\section*{Static polarisability of H$^-$ from two forms of the coupled-cluster second derivative}

\textbf{Lecturer:} Here is the problem. Two nonrelativistic electrons of charge $-q$ move around a fixed proton in a uniform static field with components $F_j$, $j=1,2,3$. As a model of H$^-$, confine them to four real orthonormal orbitals that do not depend on the field,
\begin{equation}
s=\left(\frac{\zeta^3}{\pi a_0^3}\right)^{1/2}e^{-\zeta r/a_0},
\qquad
p_j=\frac{\zeta r_j}{a_0}\,s ,
\end{equation}
with the assumed exponent $\zeta=0.7$. Lengths are measured in Bohr radii $a_0$ and energies in hartrees, $E_h=q^2/(4\pi\varepsilon_0a_0)$. The reference state is the singlet with spatial part $|0\rangle=s(1)s(2)$. With $n$ labelling the electrons, define the excitation operators
\begin{equation}
\tau_j=\frac{1}{\sqrt2}\sum_{n=1}^{2}\bigl(|p_j\rangle\langle s|\bigr)_n ,
\qquad
\tau_D=g\sum_{j=1}^{3}\tau_j^2 ,
\qquad
g=\frac{1}{\sqrt3}.
\end{equation}
They generate three odd-parity singles $|j\rangle=\tau_j|0\rangle$ and the spherical double $|D\rangle=\tau_D|0\rangle$. Five further combinations $\tau_Q$ of the products $\tau_j\tau_k$ generate the doubles $|Q\rangle$ of angular momentum two. Together with $|0\rangle$ these form an orthonormal basis of ten singlets. All the $\tau$ commute, a product of three $\tau_j$ vanishes, and $\langle D|\tau_j\tau_k|0\rangle=g\,\delta_{jk}$.

The data are the matrix elements over these orbitals. The nonzero elements of the field-free Hamiltonian are
\begin{equation}
\begin{aligned}
\langle0|H|0\rangle&=E_0=\left(\zeta^2-\tfrac{11}{8}\zeta\right)E_h=-0.4725\,E_h,\\
\langle j|H|j\rangle-E_0&=\Delta_S=\tfrac{37}{96}\zeta E_h=0.2698\,E_h,\\
\langle D|H|D\rangle-E_0&=\Delta_D=\tfrac{207}{256}\zeta E_h=0.5660\,E_h,\\
\langle Q|H|Q\rangle-E_0&=\Delta_Q=\tfrac{477}{640}\zeta E_h=0.5217\,E_h,\\
\langle0|H|D\rangle=\langle D|H|0\rangle&=V=\tfrac{7\sqrt3}{96}\zeta E_h=0.08841\,E_h .
\end{aligned}
\end{equation}
The field adds $\sum_jF_jH^j$, where $H^j=q(r_{1j}+r_{2j})$. Since $\langle s|r_j|p_k\rangle=\delta_{jk}a_0/\zeta$, in this basis
\begin{equation}
H^j=m\bigl(\tau_j+\tau_j^\dagger\bigr),
\qquad
m=\frac{\sqrt2\,qa_0}{\zeta}=2.020\,qa_0 .
\label{eq:dipole}
\end{equation}

There are three tasks. (a) Derive the asymmetric and the symmetric form of $E^{jk}=\partial^2E/\partial F_j\partial F_k$ for the coupled-cluster energy with singles and doubles. (b) Count the sets of perturbed amplitudes that each form needs. (c) Evaluate the polarisability $\alpha_{jk}=-E^{jk}$ at zero field with both.

\subsection*{(a) The two forms}

\textbf{Student:} I object before we start. The coupled-cluster energy is not stationary in its amplitudes, so its second derivative should contain their second derivatives. That would mean an equation for every pair of field components.

\textbf{Lecturer:} Multipliers remove those terms. Let $\mu$ run over the nine excitations, with $|\mu\rangle=\tau_\mu|0\rangle$, and write $\langle O\rangle=\langle0|O|0\rangle$. Define
\begin{equation}
T=\sum_\mu t_\mu\tau_\mu,
\qquad
\Lambda=\sum_\mu\lambda_\mu\tau_\mu^\dagger,
\qquad
\bar H=e^{-T}He^{T}.
\end{equation}
The energy and the amplitudes follow from
\begin{equation}
E=\langle\bar H\rangle,
\qquad
\langle\mu|\bar H|0\rangle=0 .
\label{eq:cc}
\end{equation}
Hence $E=\langle(1+\Lambda)\bar H\rangle$ for any $\Lambda$. Because the $\tau_\mu$ commute, $\partial\bar H/\partial t_\mu=[\bar H,\tau_\mu]$, and this expression for $E$ becomes stationary in the amplitudes when we choose $\Lambda$ to satisfy
\begin{equation}
\langle(1+\Lambda)[\bar H,\tau_\mu]\rangle=0 .
\label{eq:lambda}
\end{equation}
We impose \eqref{eq:cc} and \eqref{eq:lambda} at every field near zero. We also require the Jacobian
\begin{equation}
A_{\mu\nu}=\langle\mu|[\bar H,\tau_\nu]|0\rangle
\end{equation}
to be invertible, so that $T$ and $\Lambda$ are smooth functions of the field by the implicit function theorem.

\textbf{Student:} Then $\bar H$ depends on the field twice, through $H$ and through $T$. Which dependence does a superscript mean?

\textbf{Lecturer:} On $E$, $H$, $T$ and $\Lambda$ a superscript is the derivative with respect to that field component. With a bar, the transformation comes after the derivative: $\bar H^j=e^{-T}H^je^{T}$ and $\bar H^{jk}=e^{-T}H^{jk}e^{T}$. The total derivative of $\bar H$ is therefore $\bar H^j+[\bar H,T^j]$, and
\begin{equation}
E^j=\langle\Lambda^j\bar H\rangle
+\langle(1+\Lambda)[\bar H,T^j]\rangle
+\langle(1+\Lambda)\bar H^j\rangle .
\end{equation}
The first term vanishes by \eqref{eq:cc} and the second by \eqref{eq:lambda}. What remains, $E^j=\langle(1+\Lambda)\bar H^j\rangle$, holds at every field near zero, so we may differentiate it with respect to $F_k$:
\begin{equation}
E^{jk}=\langle(1+\Lambda)\bar H^{jk}\rangle
+\langle(1+\Lambda)[\bar H^j,T^k]\rangle
+\langle\Lambda^k\bar H^j\rangle .
\label{eq:asym}
\end{equation}
This is the asymmetric form. It contains no second derivative of an amplitude. Our Hamiltonian is linear in the field, so its first term will be zero in part (c).

\textbf{Student:} Mixed derivatives commute, yet \eqref{eq:asym} contains the response to $F_k$ and no response to $F_j$. Why should it survive an exchange of the labels?

\textbf{Lecturer:} The equations for $T^k$ and $\Lambda^k$ will show it. Introduce
\begin{equation}
\begin{aligned}
\xi^j_\mu&=\langle\mu|\bar H^j|0\rangle,\\
\eta^j_\mu&=\langle(1+\Lambda)[\bar H^j,\tau_\mu]\rangle,\\
B_{\mu\nu}&=\langle(1+\Lambda)[[\bar H,\tau_\mu],\tau_\nu]\rangle .
\end{aligned}
\end{equation}
The matrix $B$ is symmetric, by the Jacobi identity and $[\tau_\mu,\tau_\nu]=0$. Collect the components in bold column vectors. Differentiating the amplitude equations in \eqref{eq:cc} and the multiplier equations \eqref{eq:lambda} gives
\begin{equation}
A\,\mathbf t^j=-\boldsymbol\xi^j,
\qquad
A^{\mathsf T}\boldsymbol\lambda^k=-\boldsymbol\eta^k-B\,\mathbf t^k .
\label{eq:response}
\end{equation}
Apply these two equations in turn to the last term of \eqref{eq:asym}:
\begin{equation}
\langle\Lambda^k\bar H^j\rangle
=\boldsymbol\lambda^k\cdot\boldsymbol\xi^j
=-\bigl(A^{\mathsf T}\boldsymbol\lambda^k\bigr)\cdot\mathbf t^j
=\boldsymbol\eta^k\cdot\mathbf t^j+\mathbf t^j\cdot B\,\mathbf t^k .
\label{eq:swap}
\end{equation}
Back in operator language, with $P(jk)f_{jk}=f_{jk}+f_{kj}$,
\begin{equation}
\begin{aligned}
E^{jk}={}&\langle(1+\Lambda)\bar H^{jk}\rangle
+P(jk)\langle(1+\Lambda)[\bar H^j,T^k]\rangle\\
&+\langle(1+\Lambda)[[\bar H,T^j],T^k]\rangle .
\end{aligned}
\label{eq:sym}
\end{equation}
This is the symmetric form. Each of its three terms is unchanged when $j$ and $k$ are exchanged, and it equals \eqref{eq:asym} whenever \eqref{eq:response} is satisfied.

\subsection*{(b) The count}

\textbf{Student:} Then I see no use for the asymmetric form. The symmetric one has eliminated $\Lambda^k$ altogether.

\textbf{Lecturer:} It has brought in $T^j$ instead. Count one set for each solution of a linear system in \eqref{eq:response}; the unperturbed $T$ and $\Lambda$ are common to both forms. Suppose $j$ runs over a list of $N_x$ perturbations and $k$ over a separate list of $N_y$. The symmetric form needs a perturbed $T$ for every member of both lists. The asymmetric form needs a perturbed $T$ and a perturbed $\Lambda$ for every member of one list, and we may give that role to the shorter one. Thus
\begin{equation}
n_{\mathrm{sym}}=N_x+N_y,
\qquad
n_{\mathrm{asym}}=2\min(N_x,N_y).
\end{equation}
For separate lists the asymmetric form saves $|N_x-N_y|$ sets.

\textbf{Student:} For the polarisability both lists have three members. That makes six sets either way.

\textbf{Lecturer:} Here the lists coincide, and a perturbation that stands in both needs its $T^j$ once. The full tensor therefore takes three sets in the symmetric form and six in the asymmetric form. For the single column $E^{13}$, $E^{23}$, $E^{33}$ the order reverses: the symmetric form still takes three sets, whereas the asymmetric form takes two, the derivatives of $T$ and $\Lambda$ with respect to $F_3$. These counts make no use of spatial symmetry.

\subsection*{(c) The numbers}

\textbf{Student:} There are nine amplitudes and nine multipliers. How many are nonzero without the field?

\textbf{Lecturer:} For the spherical, even-parity state we want, one of each: $T=t\tau_D$ and $\Lambda=\lambda\tau_D^\dagger$. Then $e^T|0\rangle=|0\rangle+t|D\rangle$ and $\langle D|e^{-T}=\langle D|-t\langle0|$, so \eqref{eq:cc} becomes
\begin{equation}
E=E_0+Vt,
\qquad
V+\Delta_Dt-Vt^2=0 .
\label{eq:quad}
\end{equation}
Since $V>0$, the negative root gives the lower energy:
\begin{equation}
t=\frac12\left[\frac{\Delta_D}{V}-\sqrt{\frac{\Delta_D^2}{V^2}+4}\,\right]=-0.1526,
\qquad
Vt=-0.01349\,E_h .
\end{equation}
Equation \eqref{eq:lambda} reads $V+\lambda(\Delta_D-2tV)=0$. Eliminating $\Delta_D$ with \eqref{eq:quad} gives
\begin{equation}
\lambda=\frac{t}{1+t^2}=-0.1491.
\end{equation}
For the remaining matrix elements, define
\begin{equation}
|R\rangle=e^T|0\rangle=|0\rangle+t|D\rangle,
\qquad
\langle L|=\langle0|(1+\Lambda)e^{-T}=\frac{\langle0|+t\langle D|}{1+t^2}.
\end{equation}
By \eqref{eq:quad}, these are right and left eigenvectors of the field-free $H$ with eigenvalue $E$. Every $\tau_\mu$ commutes with $e^T$, so the commutators in $\eta$ and $B$ can be taken with unbarred operators between $\langle L|$ and $|R\rangle$.

\textbf{Student:} You required an invertible Jacobian and have not checked it.

\textbf{Lecturer:} Parity and rotational symmetry make $A$ diagonal in our basis. Its entry for $D$ is $\Delta_D-2tV$, its entry for each $Q$ is $\Delta_Q-Vt$, and its entry for each single is
\begin{equation}
\Omega=E_0+\Delta_S-E=\Delta_S-Vt=0.2833\,E_h .
\end{equation}
All are positive because $t<0$, so $A$ is invertible.

Next, \eqref{eq:dipole} gives $H^j|R\rangle=m(1+gt)|j\rangle$. The vector $\boldsymbol\xi^j$ thus has one nonzero component, on the single $|j\rangle$:
\begin{equation}
\xi=m(1+gt)=1.842\,qa_0 .
\end{equation}
The components of $\boldsymbol\eta^j$ on the doubles vanish by parity. On the singles, use $\tau_k|R\rangle=|k\rangle$ and $\langle L|\tau_k|j\rangle=\lambda g\,\delta_{jk}$:
\begin{equation}
\begin{aligned}
\eta^j_k&=\langle L|H^j|k\rangle-\langle L|\tau_kH^j|R\rangle
=\left(\frac{\xi}{1+t^2}-\lambda g\xi\right)\delta_{jk}=\eta\,\delta_{jk},\\
\eta&=\frac{\xi(1-gt)}{1+t^2}=1.959\,qa_0 .
\end{aligned}
\end{equation}
Parity also removes the elements of $B$ between a single and a double. Between two singles,
\begin{equation}
B_{jk}=\langle L|\bigl(H\tau_j\tau_k-\tau_jH\tau_k-\tau_kH\tau_j+\tau_k\tau_jH\bigr)|R\rangle .
\end{equation}
Each outer term gives $E\lambda g\,\delta_{jk}$, and each inner term gives $-(E_0+\Delta_S)\lambda g\,\delta_{jk}$. Hence $B_{jk}=b\,\delta_{jk}$, with
\begin{equation}
b=-2\lambda g\Omega=0.04877\,E_h .
\end{equation}

\textbf{Student:} Then \eqref{eq:response} is solved by $T^j=u\tau_j$ and $\Lambda^j=w\tau_j^\dagger$, with the same two numbers for all three directions:
\begin{equation}
\begin{aligned}
u&=-\frac{\xi}{\Omega}=-6.504\,\frac{qa_0}{E_h},\\
w&=-\frac{\eta+bu}{\Omega}=-\frac{\xi(1+gt)}{\Omega(1+t^2)}=-5.796\,\frac{qa_0}{E_h}.
\end{aligned}
\end{equation}
But amplitudes are pure numbers, and these have a unit.

\textbf{Lecturer:} They are amplitudes per unit field, and $qa_0/E_h$ is an inverse field. Their products with $\xi$ or $\eta$ have the unit $q^2a_0^2/E_h$, a dipole moment per unit field. Every contraction of direction $j$ with direction $k$ carries $\delta_{jk}$, so $\alpha_{jk}=\alpha\,\delta_{jk}$. The symmetric form \eqref{eq:sym} gives
\begin{equation}
-\alpha=2\eta u+bu^2
=\bigl(-25.482+2.063\bigr)\frac{q^2a_0^2}{E_h}
=-23.419\,\frac{q^2a_0^2}{E_h},
\end{equation}
and the asymmetric form \eqref{eq:asym} gives
\begin{equation}
-\alpha=\eta u+w\xi
=\bigl[(-12.741)+(-10.678)\bigr]\frac{q^2a_0^2}{E_h}
=-23.419\,\frac{q^2a_0^2}{E_h}.
\end{equation}

\textbf{Student:} The totals agree, but I expected the two terms of the asymmetric form to be equal, one from the ket and one from the bra. And the double commutator contains no dipole operator. Can I not drop it?

\textbf{Lecturer:} By \eqref{eq:swap}, $w\xi-\eta u=bu^2$, so the double commutator is the difference between those two terms. With $\kappa=\xi^2/[\Omega(1+t^2)]$, our expressions become
\begin{equation}
\eta u=-\kappa(1-gt),
\qquad
w\xi=-\kappa(1+gt),
\qquad
bu^2=-2\kappa gt .
\end{equation}
The explicit $gt$ cancels in both sums, and each equals $-2\kappa$. Dropping the double commutator would give $2\kappa(1-gt)$ for the polarisability, which is too large by 8.8 per cent in this model.

The gap between $-2\eta u$ and $-2w\xi$ closes at $V=0$, where $t$ vanishes and the two terms are equal, as you expected. The figure follows these two quantities and the polarisability $2\kappa$ as the coupling $V$ is varied, with $\Delta_S$, $\Delta_D$ and $m$ held at their values for $\zeta=0.7$. The polarisability always lies midway between the other two curves, and at our $V=0.08841\,E_h$ it differs from each by $bu^2=2.063\,q^2a_0^2/E_h$.

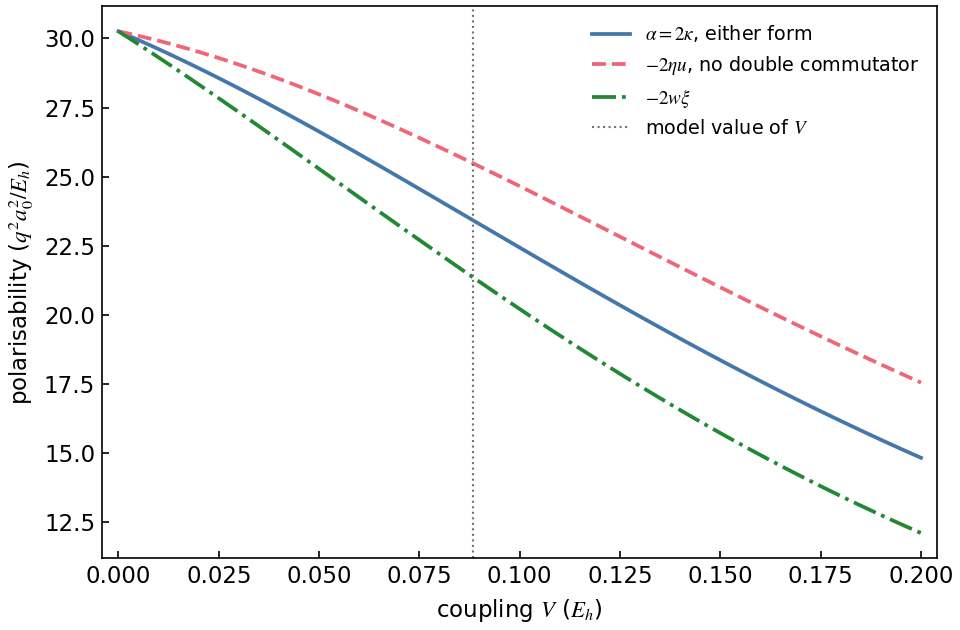

\textbf{Student:} Both forms come from the same equations, so their agreement does not test those equations. You have also kept the orbitals fixed while the field is on.

\textbf{Lecturer:} We can check against the eigenvalue problem. Split $T$ into singles $T_1$ and doubles $T_2$. For two electrons,
\begin{equation}
e^T|0\rangle=|0\rangle+T_1|0\rangle+\bigl(T_2+\tfrac12T_1^2\bigr)|0\rangle ,
\end{equation}
which can represent, up to normalisation, any singlet in our space that overlaps the reference. Equations \eqref{eq:cc} state that $\bar H|0\rangle=E|0\rangle$ in all ten components, so $E$ is an eigenvalue of the Hamiltonian matrix at each field. A rotation among the four orbitals leaves that space, and hence the eigenvalue, unchanged.

Now apply second-order Rayleigh--Schr\"odinger perturbation theory to the nondegenerate ground state $|R\rangle/\sqrt{1+t^2}$. The operator $H^j$ couples it to the one state $|j\rangle$, with matrix element $\xi/\sqrt{1+t^2}$ and excitation energy $\Omega$. The second-order energy shift is $-\kappa\sum_jF_j^2$, which again gives $\alpha=2\kappa$. All three routes yield
\begin{equation}
\alpha_{jk}=\frac{2\bigl[m(1+t/\sqrt3)\bigr]^2}{(\Delta_S-Vt)(1+t^2)}\,\delta_{jk}
=23.42\,\frac{q^2a_0^2}{E_h}\,\delta_{jk}.
\end{equation}
Since $q^2a_0^2/E_h=4\pi\varepsilon_0a_0^3$, the four-orbital model of H$^-$ with the assumed exponent $\zeta=0.7$ has the polarisability volume
\begin{equation}
\frac{\alpha}{4\pi\varepsilon_0}=23.42\,a_0^3=3.47\ \text{\AA}^3 .
\end{equation}